## Self-consistent current limit for pulsed interconnects

A current heats the line that carries it, and the higher temperature shortens the electromigration lifetime. The permitted current density and the line temperature therefore have to be found together.

**Conventions.** The line is long and has one temperature $T$ over its volume. Its surroundings are held at $T_0$, and $\theta=T-T_0$. The current is a unipolar rectangular pulse train of period $P$, peak density $j_p>0$ and duty $d$, with $0<d\le 1$: it flows for a time $dP$ in each period. The resistivity is $r(T)$. The line loses heat at the rate $G\,(T-T_0)$ per unit of its volume, with constant $G$, and its heat capacity per volume is a constant $C$. All temperatures in exponentials are absolute.

### Problem 1: Two averages of one pulse train

Find the average density $j_{\rm avg}$ and the root-mean-square density $j_{\rm rms}$, and the relation between them that does not contain $j_p$.

**Solution.** The current flows during the fraction $d$ of each period, so

$$j_{\rm avg}=\frac1P\int_0^{dP}j_p\,dt=d\,j_p,\qquad j_{\rm rms}^2=\frac1P\int_0^{dP}j_p^2\,dt=d\,j_p^2 .$$

Eliminating $j_p$ gives

$$j_{\rm avg}^2=d\,j_{\rm rms}^2 .$$

At $d=1$ the two densities coincide.

### Problem 2: The temperature under short pulses

The temperature obeys

$$C\frac{dT}{dt}=j(t)^2\,r(T)-G\,(T-T_0).$$

(a) Show that in a periodic state $j_{\rm rms}^2\,r(T)=G\,(T-T_0)$ when $P$ tends to zero at fixed $j_p$ and $d$. Take $r$ as continuous and positive, and $T$ as confined to a fixed finite interval that starts at $T_0$.

(b) For constant $r$, find the temperature swing within a period in terms of $u=P/\tau$, where $\tau=C/G$ is the thermal time.

**Solution.** (a) On the given interval the heating $j^2r$ and the loss $G(T-T_0)$ both lie between zero and some bound $M$. Hence $|dT/dt|\le M/C$, and the temperature varies by at most $MP/C$ within a period. This tends to zero with $P$, so $T$ and $r(T)$ become constant over the period. The average of $dT/dt$ over a period vanishes because the state is periodic. Averaging the heat equation then leaves

$$j_{\rm rms}^2\,r(T)=G\,(T-T_0).$$

At $d=1$ the current is constant, and a stationary temperature obeys the same equation without any condition on $P$.

(b) Let $A=j_p^2r/G$. During the pulse $\theta$ relaxes towards $A$, and between pulses towards zero:

$$\theta_{\max}=A+(\theta_{\min}-A)e^{-du},\qquad \theta_{\min}=\theta_{\max}e^{-(1-d)u}.$$

Inserting the second equation into the first gives

$$\theta_{\max}=A\,\frac{1-e^{-du}}{1-e^{-u}},\qquad
\theta_{\max}-\theta_{\min}=A\,\frac{(1-e^{-du})(1-e^{-(1-d)u})}{1-e^{-u}} .$$

The time average of $\theta$ is $Ad$. To first order in $u$ the swing is $Ad(1-d)u$, so its ratio to the average is $(1-d)P/\tau$.

### Problem 3: Resistance feedback

Let $r(T)=r_0(1+\beta\theta)$ with $r_0,\beta>0$, where $r_0$ is the resistivity at $T_0$. Find $\theta$ for a given $j_{\rm rms}$ and the condition for a stable stationary state.

**Solution.** With constant temperature over a period, the period-averaged heat equation reads

$$C\frac{d\theta}{dt}=j_{\rm rms}^2r_0-\left(G-\beta r_0j_{\rm rms}^2\right)\theta .$$

If the bracket is positive, $\theta$ relaxes to

$$\theta=\frac{a}{1-\beta a},\qquad a=\frac{r_0\,j_{\rm rms}^2}{G},\qquad \beta a<1 .$$

If the bracket is zero or negative, the right-hand side stays positive for every $\theta\ge0$, and the temperature rises without a stationary value. Within the stable range, $\theta$ increases with $j_{\rm rms}$.

### Problem 4: The lifetime requirement

Let the lifetime follow Black's law with exponent 2, written for the average density of the unipolar pulses:

$$t_f=B\,j_{\rm avg}^{-2}\exp\!\left(\frac{Q}{k_BT}\right),$$

with constant $B$ and activation energy $Q>0$. The lifetime goal is the one reached at average density $j_0$ and line temperature $T_r$. Which average density meets this goal at the line temperature $T$?

**Solution.** Equating the two lifetimes,

$$j_{\rm avg}^{-2}\exp\!\left(\frac{Q}{k_BT}\right)=j_0^{-2}\exp\!\left(\frac{Q}{k_BT_r}\right),$$

gives

$$j_{\rm avg}^2=j_0^2\exp\!\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T_r}\right)\right].$$

A line hotter than $T_r$ must carry less than $j_0$, since the exponent is then negative.

### Problem 5: The self-consistent limit

(a) Combine the heat balance with the lifetime requirement.

(b) For the linear resistivity of Problem 3, show when the resulting equation has a solution, that the solution is unique, and that it is an upper limit for the current.

(c) How do the permitted densities change with the duty?

**Solution.** (a) The heat balance gives $j_{\rm rms}^2=G(T-T_0)/r(T)$, and Problem 1 gives $j_{\rm avg}^2=d\,j_{\rm rms}^2$. With the requirement of Problem 4,

$$\boxed{\;d\,\frac{G\,(T-T_0)}{r(T)}=j_0^2\exp\!\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T_r}\right)\right]\;}$$

Its root $T$ is the line temperature at the limit. Either side, evaluated at this root, is the square of the permitted average density.

(b) The left-hand side is $dG\theta/[r_0(1+\beta\theta)]$. It starts from zero at $T_0$ and increases towards $dG/(\beta r_0)$. The right-hand side is positive at $T_0$ and decreases towards $j_0^2e^{-Q/(k_BT_r)}$. The curves therefore cross once if

$$\frac{dG}{\beta r_0}>j_0^2\,e^{-Q/(k_BT_r)},$$

and otherwise they do not cross. At the root $\beta a=\beta\theta/(1+\beta\theta)<1$, so the state is stable. At fixed $d$, a smaller current lowers both $j_{\rm avg}$ and $T$, and both changes lengthen the lifetime. A larger current shortens it, or leaves no stationary temperature. The root thus marks the largest current that meets the goal.

(c) The logarithm of the boxed equation is

$$\ln d+\ln\theta-\ln(1+\beta\theta)=\frac{Q}{k_BT}+\text{const}.$$

Differentiation with respect to $T$ gives

$$\frac{d\ln d}{dT}=-\left[\frac{Q}{k_BT^2}+\frac{1}{\theta(1+\beta\theta)}\right],\qquad
\frac{d\ln j_{\rm avg}}{dT}=-\frac{Q}{2k_BT^2}.$$

The ratio of the two is

$$s\equiv\frac{d\ln j_{\rm avg}}{d\ln d}=\frac12\,\frac{Q/(k_BT^2)}{Q/(k_BT^2)+1/[\theta(1+\beta\theta)]},\qquad 0<s<\tfrac12 .$$

Since $j_{\rm rms}=j_{\rm avg}/\sqrt d$ and $j_p=j_{\rm avg}/d$, their logarithmic slopes are $s-\tfrac12$ and $s-1$, both negative. Lowering the duty therefore lowers the permitted average density, while it raises the permitted rms and peak densities and the line temperature.

### Problem 6: A copper power line at a duty of 1

A model copper power line is 10000 nm wide and 1000 nm thick. It lies on a dielectric 3000 nm thick, whose lower face is held at 373 K. Heat leaves the line through its lower face alone and flows vertically through the dielectric. The lifetime goal corresponds to 2 × 10⁶ A/cm² at a line temperature of 378 K.

The material parameters of the model are assumed: a dielectric thermal conductivity $\kappa$ of 1.2 W/(m K), a line resistivity $r_0$ of 2.5 × 10⁻⁸ Ω m at $T_0$, a coefficient $\beta$ of 0.003 K⁻¹ and an activation energy $Q$ of 0.9 eV. The results belong to this model.

Find the line temperature and the permitted current at $d=1$. Compare them with the result of running the line at $j_0$ without regard to self-heating.

**Solution.** Let $w$ and $h$ be the width and thickness of the line and $b$ the thickness of the dielectric. The heat flow per unit length is $\kappa w\theta/b$. Division by the cross-section $wh$ gives

$$G=\frac{\kappa}{b\,h},$$

which is 4.00 × 10¹¹ W/(m³ K). The existence condition of Problem 5 is met. At $d=1$ the equation to solve is

$$\frac{G\,\theta}{r_0(1+\beta\theta)}=j_0^2\exp\!\left[\frac{Q}{k_B}\left(\frac{1}{T_0+\theta}-\frac1{T_r}\right)\right].$$

Its root is $\theta=$ 13.8 K, so the line temperature is 386.8 K. The permitted density follows from the right-hand side:

$$j_{\rm avg}=j_{\rm rms}=j_p=j_0\exp\!\left[\frac{Q}{2k_B}\left(\frac1T-\frac1{T_r}\right)\right],$$

which is 1.46 × 10⁶ A/cm², or 0.729 of $j_0$. Multiplied by $wh$, it gives a permitted current of 0.146 A.

If the line instead carried $j_0$ itself, Problem 3 gives $a=r_0j_0^2/G=$ 25 K and a temperature rise $a/(1-\beta a)$ of 27.0 K. The line would then be at 400.0 K. Its lifetime relative to the goal would be

$$\exp\!\left[\frac{Q}{k_B}\left(\frac{1}{T}-\frac{1}{T_r}\right)\right]$$

at that temperature, which is 0.218. The self-consistent limit removes this shortfall by lowering the current from 0.200 A to 0.146 A.

| Quantity | At the self-consistent limit | At $j_0$ |
|---|---|---|
| Current density (A/cm²) | 1.46 × 10⁶ | 2 × 10⁶ |
| Line temperature (K) | 386.8 | 400.0 |
| Lifetime relative to the goal | 1 | 0.218 |

The slope at this operating point is $s=$ 0.251. For short pulses with duty $1-\delta$, to first order in $\delta$, the permitted average density falls by the fraction $s\delta$ and the permitted peak density rises by the fraction $(1-s)\delta$.

From their common value at $d=1$, the three permitted densities separate as the duty is lowered: the average density falls, while the rms and peak densities rise. The curves are the self-consistent limits of the model copper line for pulses with $P\ll\tau$, plotted against the duty. The lifetime goal, the line and dielectric dimensions, $T_0$ = 373 K and the material parameters are held at the values of this problem.

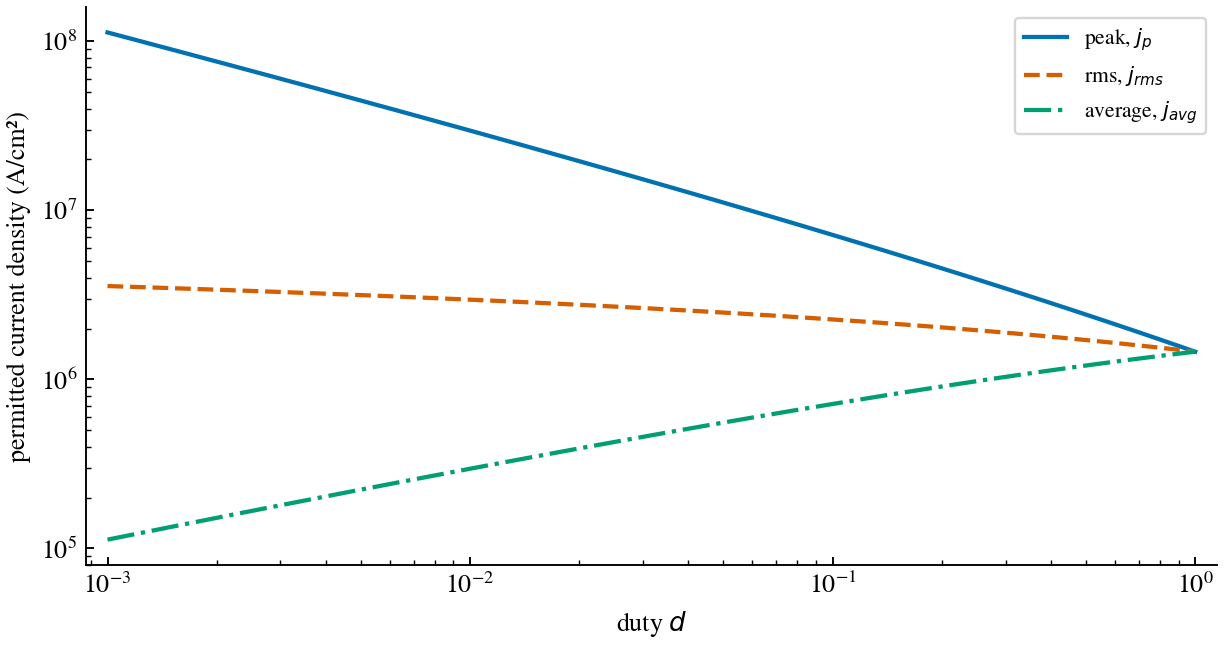

